# Tunnelling depth probed by frequency

A border trap is an oxide trap that exchanges carriers with the semiconductor by tunnelling. The problems below derive the depth selected by an ac signal and apply the result to holes that enter SiO₂ from Si.

**Conventions.** The oxide fills $x>0$ and the interface is at $x=0$. Hole energy $\varepsilon$ increases downwards in an electron band diagram. The elementary charge is $q>0$, and ac quantities vary as $e^{i\omega t}$ with $\omega=2\pi f$. Admittances and capacitances are per unit area.

## Problem 1: Elastic exchange with one trap

A trap holds at most one hole and has a single state, at energy $\varepsilon$. It is weakly coupled to a continuum of valence-band states at the same energy, whose hole occupancy is $g$. Golden-rule transitions have the rate $1/\tau$ when the initial state is filled and the final state is empty. Find the equation of motion of the mean trap occupancy $h$, with trap and band occupancies uncorrelated.

### Solution

A hole enters if the band state is filled and the trap is empty, at the rate $g(1-h)/\tau$. It leaves if the trap is filled and the band state is empty, at the rate $h(1-g)/\tau$. Therefore

$$
\frac{dh}{dt}=\frac{g(1-h)-h(1-g)}{\tau}=\frac{g-h}{\tau}.
$$

The products $gh$ cancel. The relaxation time is thus $\tau$ whatever the value of $g$. After a step to a constant $g$,

$$
h(t)=g+[h(0)-g]\,e^{-t/\tau}.
$$

## Problem 2: Relaxation time against depth

In the oxide, the hole barrier exceeds the hole energy by a constant $\Phi$, and the tunnelling mass is $m$. Take motion normal to the interface. The coupling of a trap centred at $x$ has a weight $u(s)$, where $s$ is the distance from its centre and $u=0$ for $|s|>b$, with $b<x$. The shape of $u$ and the density of band states $\rho$ at energy $\varepsilon$ do not depend on $x$. Find $\tau(x)$.

### Solution

The band state continues into the oxide according to

$$
-\frac{\hbar^2}{2m}\frac{d^2\psi}{dx^2}+\Phi\psi=0 .
$$

The solution that decays away from the silicon is

$$
\psi(x)=A e^{-\kappa x},\qquad \kappa=\frac{\sqrt{2m\Phi}}{\hbar}.
$$

The matrix element is the weighted integral of this state over the trap:

$$
M(x)=A\int_{-b}^{b}u(s)\,e^{-\kappa(x+s)}\,ds
=e^{-\kappa x}\,A\int_{-b}^{b}u(s)\,e^{-\kappa s}\,ds .
$$

The last integral is independent of depth. The golden rule, $1/\tau=(2\pi/\hbar)|M|^2\rho$, squares the exponential, so

$$
\tau(x)=\tau_0e^{2\kappa x}.
$$

The factor 2 comes from the square of the amplitude. The time $\tau_0$ is the extrapolation of this law to $x=0$. In the following problems the law is taken to hold throughout $x>0$.

## Problem 3: The depth selected by an ac signal

The band occupancy is modulated with a small amplitude $g_1$ at angular frequency $\omega$, where $\omega\tau_0<1$. Find the trap response, the depth at which its lagging part is largest, and the width of that response in depth.

### Solution

The equation of Problem 1 gives $i\omega h_1=(g_1-h_1)/\tau$, so

$$
\frac{h_1}{g_1}=\frac{1}{1+i\omega\tau}=P-iL,\qquad
P=\frac{1}{1+\omega^2\tau^2},\quad
L=\frac{\omega\tau}{1+\omega^2\tau^2}.
$$

Here $P$ is the in-phase part and $L$ is the lagging part, which produces loss. With $y=\omega\tau$,

$$
\frac{dL}{dy}=\frac{1-y^2}{(1+y^2)^2}.
$$

This is positive for $y<1$ and negative for $y>1$. The maximum is therefore at $\omega\tau=1$, or $\omega\tau_0e^{2\kappa x}=1$. Solving for depth gives

$$
\boxed{x_\omega=\frac{1}{2\kappa}\ln\frac{1}{\omega\tau_0}}
$$

Let $z=2\kappa(x-x_\omega)$. Then $\omega\tau=e^z$, and the two parts become

$$
P=\frac{1}{1+e^{2z}},\qquad L=\frac{1}{2\cosh z}.
$$

The in-phase response is a smooth step centred at $x_\omega$: shallower traps follow the signal and deeper traps lag out of it. The loss is a symmetric peak at the same depth. It falls to half its maximum at $\cosh z=2$. If both half-maximum points lie in the oxide, the full width at half maximum is

$$
w_L=\frac{\operatorname{arcosh}2}{\kappa}.
$$

When the frequency rises from $\omega$ to $10\omega$, the selected depth changes by

$$
x_{10\omega}-x_\omega=-\frac{\ln10}{2\kappa}.
$$

A higher frequency thus selects traps closer to the interface. The prefactor $\tau_0$ cancels from this shift.

## Problem 4: Capacitance and loss of a uniform trap layer

Let $N$ be the trap density per unit volume and energy, constant in depth and energy. The oxide is treated as a half-space. The band holes follow the drive without delay, and the ac potential drop across the responding oxide layer is set to zero. The hole Fermi level at the silicon surface moves by $qv$ relative to the band edge, where $v$ is a small voltage amplitude. Take $\tau$ as independent of energy, and let band states cover the thermal energy window. Find the trap capacitance $C$ and the loss $G/\omega$.

### Solution

The band occupancy is a Fermi function of $\varepsilon-\mu$, where $\mu$ is the hole Fermi level. Its modulation is $g_1=(-\partial g/\partial\varepsilon)\,qv$. Since the integral of $-\partial g/\partial\varepsilon$ over the full energy window is 1, the trapped charge amplitude is

$$
Q_1=q^2v\int_0^\infty\frac{N\,dx}{1+i\omega\tau(x)} .
$$

The admittance is $Y=i\omega Q_1/v=G+i\omega C$. Hence $Q_1/v=C-iG/\omega$, and

$$
C=q^2N\int_0^\infty P\,dx,\qquad
\frac{G}{\omega}=q^2N\int_0^\infty L\,dx .
$$

Change the variable to $y=\omega\tau_0e^{2\kappa x}$, for which $dx=dy/(2\kappa y)$:

$$
C=\frac{q^2N}{2\kappa}\int_{\omega\tau_0}^{\infty}\frac{dy}{y(1+y^2)}
=\frac{q^2N}{4\kappa}\ln\!\left[1+\frac{1}{(\omega\tau_0)^2}\right],
$$

$$
\frac{G}{\omega}=\frac{q^2N}{2\kappa}\int_{\omega\tau_0}^{\infty}\frac{dy}{1+y^2}
=\frac{q^2N}{2\kappa}\left[\frac{\pi}{2}-\arctan(\omega\tau_0)\right].
$$

To identify the depth in the capacitance, separate the logarithm:

$$
C=q^2N x_\omega+\frac{q^2N}{4\kappa}\ln\!\left[1+(\omega\tau_0)^2\right].
$$

The second term tends to zero as $\omega\tau_0\to0$. In this limit $C$ equals the capacitance of all traps between the interface and $x_\omega$, as if the smooth step were sharp. The loss tends to $\pi q^2N/(4\kappa)$, independent of frequency. A uniform layer has no loss peak in frequency because the peak in depth moves through equal densities.

In the same limit, a rise in frequency by one decade lowers the capacitance by

$$
C(\omega)-C(10\omega)=q^2N\,\frac{\ln10}{2\kappa}.
$$

This is the contribution of a layer whose thickness is the shift found in Problem 3.

## Problem 5: Reading a nonuniform profile

Keep the premises of Problem 4, but let $N$ depend on depth. Define the apparent density

$$
N_{\rm app}(x_\omega)=-\frac{2\kappa}{q^2}\frac{dC}{d\ln\omega}.
$$

Find $N_{\rm app}$ for a density quadratic in $x$, in the limit $2\kappa x_\omega\to\infty$ with the local density and its derivatives at $x_\omega$ held fixed.

### Solution

At fixed $x$, $z=\ln(\omega\tau)$ increases by the same amount as $\ln\omega$. Therefore

$$
-\frac{dP}{d\ln\omega}=\frac{2e^{2z}}{(1+e^{2z})^2}=\frac{1}{2\cosh^2z}.
$$

With $dx=dz/(2\kappa)$, the apparent density is a weighted integral:

$$
N_{\rm app}(x_\omega)=\int_{-2\kappa x_\omega}^{\infty}
N\!\left(x_\omega+\frac{z}{2\kappa}\right)\frac{dz}{2\cosh^2z}.
$$

In the stated limit the lower bound becomes $-\infty$. The weight then has unit area, zero first moment and second moment $\pi^2/12$. Insert

$$
N=N(x_\omega)+N'(x_\omega)\frac{z}{2\kappa}+\frac{N''}{2}\frac{z^2}{4\kappa^2}
$$

to obtain

$$
N_{\rm app}(x_\omega)=N(x_\omega)+\frac{\pi^2}{96\,\kappa^2}N'' .
$$

For a linear profile, $N''=0$, and the capacitance slope returns the density at $x_\omega$. Curvature adds a term set by the finite width of the response.

## Problem 6: Holes entering SiO₂ from Si

Consider a model Si/SiO₂ interface with an assumed hole barrier $\Phi=$ 4.5 eV at the working energy, an assumed tunnelling mass of 0.4 free-electron masses, and an assumed prefactor $\tau_0=$ 0.1 ns. The bias places the hole Fermi level inside the Si valence band at the surface, so that the traps at the working energy have elastic partners. The premises of Problems 1 to 4 hold.

(a) Find the depths selected at 1 kHz, 10 kHz, 100 kHz and 1000 kHz, and the shift per decade.

(b) For an assumed uniform trap density of 10¹⁸ cm⁻³ eV⁻¹, find the areal trap density in the layer addressed by one decade.

(c) Find the frequency that selects a depth of 1.5 nm.

### Solution

**(a)** The decay constant is

$$
\kappa=\frac{\sqrt{2m\Phi}}{\hbar},
$$

which evaluates to 6.87 nm⁻¹. Inserting $\omega=2\pi f$ into the result of Problem 3 gives

$$
x_\omega=\frac{1}{2\kappa}\ln\frac{1}{2\pi f\tau_0}.
$$

| Frequency (kHz) | Selected depth (nm) |
|---:|---:|
| 1 | 1.04 |
| 10 | 0.871 |
| 100 | 0.704 |
| 1000 | 0.536 |

Each decade of increasing frequency moves the selected depth towards the interface by

$$
\Delta x=\frac{\ln10}{2\kappa},
$$

or 0.167 nm. The loss peak has a full width at half maximum of 0.192 nm. This exceeds $\Delta x$, so the half-maximum windows of measurements one decade apart overlap.

Neighbouring loss peaks cross above the half-maximum line. The curves show the lagging part $L$ against trap depth at the four frequencies of the table, with $\Phi=$ 4.5 eV, a tunnelling mass of 0.4 free-electron masses and $\tau_0=$ 0.1 ns held fixed. From one frequency to the next, the peak moves towards the interface by the same step and keeps its height and width.

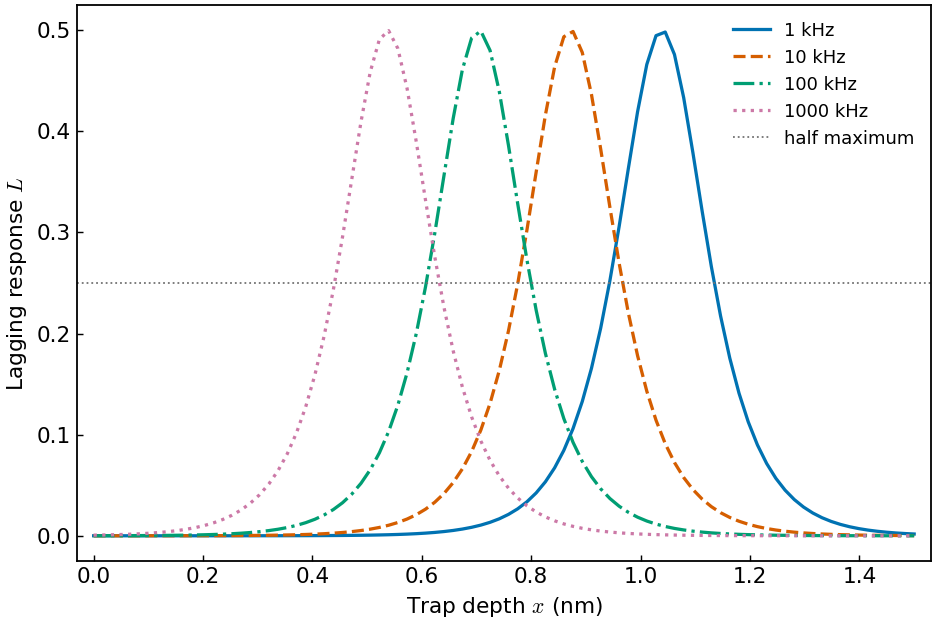

The absolute depths depend on $\tau_0$, while their spacing does not. If $\tau_0$ were ten times larger, each depth in the table would decrease by $\Delta x$.

**(b)** One decade addresses a layer of thickness $\Delta x$, so the areal density per unit energy is

$$
N\Delta x=N\frac{\ln10}{2\kappa}.
$$

Its value is 1.67 × 10¹⁰ cm⁻² eV⁻¹. Multiplied by $q^2$, it gives the capacitance drop per decade in the limit $\omega\tau_0\to0$ of Problem 4. At the highest frequency in the table, $\omega\tau_0$ is 6.28 × 10⁻⁴.

**(c)** Inverting the depth relation gives

$$
f=\frac{e^{-2\kappa x}}{2\pi\tau_0}.
$$

The selected depth of 1.5 nm therefore corresponds to 1.76 Hz. In this model, equal steps in depth require equal factors in frequency, with one decade for each $\ln10/(2\kappa)$.